# Saturation front and breakthrough time of a carbon barrier

A silicon layer $0<x<L$ holds immobile substitutional carbon at uniform concentration $C_s$. Each carbon atom can capture $m$ self-interstitials irreversibly, so the layer offers $N_0=mC_s$ capture sites per volume. Free interstitials have concentration $C(x,t)$ and diffusivity $D_I$. The entrance is held at $C(0,t)=C_0$, and at $t=0$ the layer contains no free or captured interstitials. Transport is one-dimensional, the temperature is constant, and capture is the sole reaction. The ratio $\varepsilon=C_0/(mC_s)$ measures how dilute the free interstitials are. The claim to be built up is

$$x_f=\sqrt{\frac{2D_IC_0t}{mC_s}},\qquad t_b=\frac{mC_sL^2}{2D_IC_0}\qquad(\varepsilon\ll1,\ \text{fast capture}).$$

## 1. On "the front moves as fast as interstitials arrive"

**Problem.** Let capture be so fast that all sites are full for $x<x_f(t)$ and all are empty for $x>x_f(t)$. Find the two conditions at the front. Does the free concentration enter the speed beside $mC_s$?

**Solution.** Ahead of the front a free interstitial would be captured at once, so $C=0$ there. A jump of $C$ at $x_f$ would imply an unbounded diffusive flux, so $C$ is continuous and

$$C(x_f,t)=0.$$

Behind the front no empty site is left, and $\partial_tC=D_I\,\partial_x^2C$. The interstitials that have entered are either captured or free:

$$\frac{d}{dt}\left[mC_sx_f+\int_0^{x_f}C\,dx\right]=-D_I\,\partial_xC(0,t).$$

Differentiating the integral gives a boundary term $C(x_f,t)\,\dot x_f$, which vanishes, and the term $D_I\,\partial_xC(x_f,t)-D_I\,\partial_xC(0,t)$. The entrance flux cancels, leaving

$$mC_s\,\dot x_f=-D_I\,\partial_xC\big|_{x_f^-}.$$

The free concentration adds nothing to $mC_s$ here, because it is zero at the front. This holds for any $\varepsilon$.

## 2. On "the profile is linear"

**Problem.** Drop $\partial_tC$ behind the front and find $x_f(t)$ and $t_b$. Then use the result to check what was dropped.

**Solution.** With $\partial_x^2C=0$ and the two boundary values,

$$C=C_0\left(1-\frac{x}{x_f}\right),\qquad mC_s\,\dot x_f=\frac{D_IC_0}{x_f}.$$

Separating variables with $x_f(0)=0$ gives

$$\int_0^{x_f}mC_s\,x\,dx=D_IC_0t\quad\Rightarrow\quad x_f^2=\frac{2D_IC_0t}{mC_s}.$$

The factor 2 comes from this integration: the path that feeds the front lengthens from zero to $x_f$. Setting $x_f=L$ yields $t_b=mC_sL^2/(2D_IC_0)$.

The linear profile contains $C_0x_f/2$ free interstitials per area. Its content grows at the rate $C_0\dot x_f/2$, while the front captures at the rate $mC_s\dot x_f$. The neglected storage is therefore the fraction $\varepsilon/2$ of the capture rate. The condition $C_0\ll mC_s$ makes the approximation consistent.

## 3. On "$C_0$ much less than $mC_s$"

**Problem.** Keep $\partial_tC$. Find the breakthrough time $t_*$ of the sharp-front model and its first correction in $\varepsilon$. In which direction does $t_b$ err?

**Solution.** Try $x_f=2\lambda\sqrt{D_It}$ with constant $\lambda$. The profile

$$C=C_0\left[1-\frac{\operatorname{erf}\!\big(x/(2\sqrt{D_It})\big)}{\operatorname{erf}\lambda}\right]$$

solves the diffusion equation and meets both boundary values. The flux condition of Problem 1 then fixes $\lambda$:

$$\sqrt\pi\,\lambda\,e^{\lambda^2}\operatorname{erf}\lambda=\varepsilon.$$

The left side rises from zero without bound, so there is one positive root. To expand it, set $F(\lambda)=\sqrt\pi\,e^{\lambda^2}\operatorname{erf}\lambda$. This function obeys $F'=2\lambda F+2$ with $F(0)=0$. Its power series therefore has positive coefficients, and with $s=2\lambda^2$

$$\varepsilon=s\left(1+\frac{s}{3}+\frac{s^2}{15}+\dots\right).$$

Since $t_*=L^2/(4\lambda^2D_I)=L^2/(2sD_I)$ and $t_b=L^2/(2\varepsilon D_I)$,

$$\frac{t_*}{t_b}=\frac{\varepsilon}{s}=1+\frac{\varepsilon}{3}+O(\varepsilon^2)>1.$$

The simple formula predicts breakthrough too early, by the fraction $\varepsilon/3$ to first order. For a trial value $\varepsilon=$ 0.1, the root gives $t_*/t_b=$ 1.0329, and the first-order expression gives 1.0333.

## 4. On "fast capture"

**Problem.** Let each empty site capture at the finite rate $kC$, and let $N(x,t)$ be the concentration of empty sites. The $m$ sites of a carbon atom are taken as equivalent and independent. Let the carbon-doped region extend to $x\to\infty$, and drop the storage of free interstitials as in Problem 2. Find the equivalent saturated depth $X$, defined as captured interstitials per area divided by $mC_s$. Against which length must capture be fast?

**Solution.** The equations are

$$D_I\,\partial_x^2C=kCN,\qquad \partial_tN=-kCN.$$

Define the exposure $\theta(x,t)=\int_0^tC\,dt'$. The second equation gives $N=N_0e^{-k\theta}$. Integrating the first over time gives

$$D_I\,\partial_x^2\theta=N_0-N=N_0\left(1-e^{-k\theta}\right).$$

Multiply by $\partial_x\theta$ and integrate from infinity, where $\theta$ and its slope vanish:

$$\frac{D_I}{2}(\partial_x\theta)^2=N_0\left[\theta-\frac{1-e^{-k\theta}}{k}\right].$$

The captured amount per area is

$$N_0X=\int_0^\infty(N_0-N)\,dx=-D_I\,\partial_x\theta(0,t).$$

At the entrance $\theta=C_0t$. With the capture length $\ell=\sqrt{D_I/(kN_0)}$ this becomes

$$X^2=\frac{2D_IC_0t}{mC_s}-2\ell^2\left(1-e^{-kC_0t}\right).$$

The first term is $x_f^2$ of Problem 2. At $t=t_b$ the exponent is $kC_0t_b=L^2/(2\ell^2)$. The single condition $\ell\ll L$ therefore removes the exponential and makes the remaining shift small. With the exponential dropped, $X=L$ is reached at

$$t=t_b\left(1+\frac{2\ell^2}{L^2}\right).$$

Far ahead of the front $k\theta\ll1$, and the equation reduces to $\partial_x^2\theta=\theta/\ell^2$. The exposure decays there as $e^{-x/\ell}$, so the front has a leading tail of length $\ell$. When $X=L$, part of the captured amount lies in this tail beyond $L$.

For diffusion-limited capture with radius $a_c$, $k=4\pi a_cD_I$ and

$$\ell=\frac{1}{\sqrt{4\pi a_c\,mC_s}}.$$

The diffusivity cancels: a faster interstitial is captured sooner but travels equally far.

## 5. On "fixed $C_0$": a layer exposed to dissolving {311} defects

**Problem.** An epitaxial carbon layer of thickness 100 nm has a band of dissolving {311} defects at its entrance. The defects hold $C_0$ fixed until their store of $Q$ interstitials per area is empty, and the layer is the sole sink. The model uses these assumed parameters:

| Assumed parameter | Value |
|---|---|
| Carbon concentration $C_s$ | 10¹⁹ cm$^{-3}$ |
| Interstitials per carbon $m$ | 1 |
| Diffusivity $D_I$ | 10⁻⁷ cm$^2$/s |
| Entrance concentration $C_0$ | 10¹³ cm$^{-3}$ |
| Capture radius $a_c$ | 0.3 nm |
| Larger store $Q_1$ | 2 × 10¹⁴ cm$^{-2}$ |
| Smaller store $Q_2$ | 5 × 10¹³ cm$^{-2}$ |

Find the breakthrough time, check both conditions of the formula, and decide for each store whether the front reaches the rear face.

**Solution.** The breakthrough time of the model is

$$t_b=\frac{mC_sL^2}{2D_IC_0},$$

which equals 500 s.

*Dilute interstitials.* Here $\varepsilon=$ 1.00 × 10⁻⁶. By Problem 3, storage delays breakthrough by the fraction $\varepsilon/3=$ 3.33 × 10⁻⁷.

*Fast capture.* The capture length is $\ell=$ 5.15 nm. By Problem 4, the time at which $X=L$ is later than $t_b$ by 0.531 percent.

*Store.* Up to breakthrough the layer takes in the captured amount $mC_sL$ and the free content $C_0L/2$. The fixed entrance value must therefore be backed by

$$Q\ge mC_sL\left(1+\frac{\varepsilon}{2}\right),$$

which is 1.00 × 10¹⁴ cm$^{-2}$. The larger store $Q_1$ exceeds this, so $C_0$ stays fixed throughout and the front breaks through at $t_b$.

The smaller store $Q_2$ is less than $mC_sL$. To leading order in $\varepsilon$ it is empty when $mC_sx_f=Q_2$, that is at

$$t_Q=\frac{Q_2^2}{2D_IC_0\,mC_s},$$

which equals 125 s. After that no interstitials enter. With the layer as sole sink none are lost through the entrance either, and the remaining free ones are captured at the front. The front stops at $Q_2/(mC_s)=$ 50 nm, and the barrier holds.

The front depth $x_f$ is plotted against time on logarithmic axes for the two stores, with $C_s$, $m$, $D_I$ and $C_0$ fixed at the values in the table. Both fronts follow the same straight line, $x_f\propto\sqrt t$, until the smaller store is empty at 125 s. From then on its front stays at 50 nm, while the front fed by the larger store reaches the rear face at 500 s.

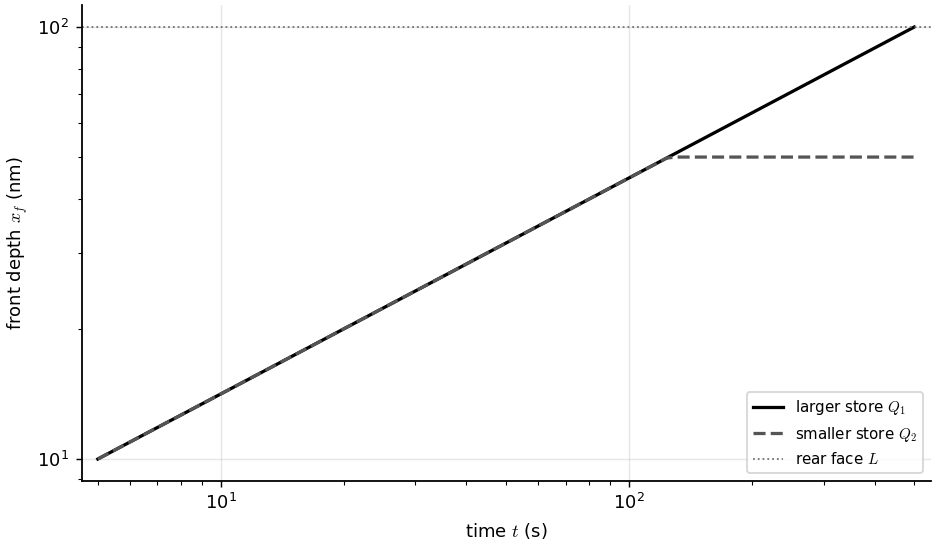

Two separate design quantities follow. The capacity $mC_sL$ decides whether the front can break through, and $t_b\propto C_sL^2$ decides when. At fixed carbon dose $C_sL$ and fixed $m$, $D_I$ and $C_0$, doubling the thickness leaves the capacity unchanged and doubles the breakthrough time, provided that $C_0\ll mC_s$ and $\ell\ll L$ still hold.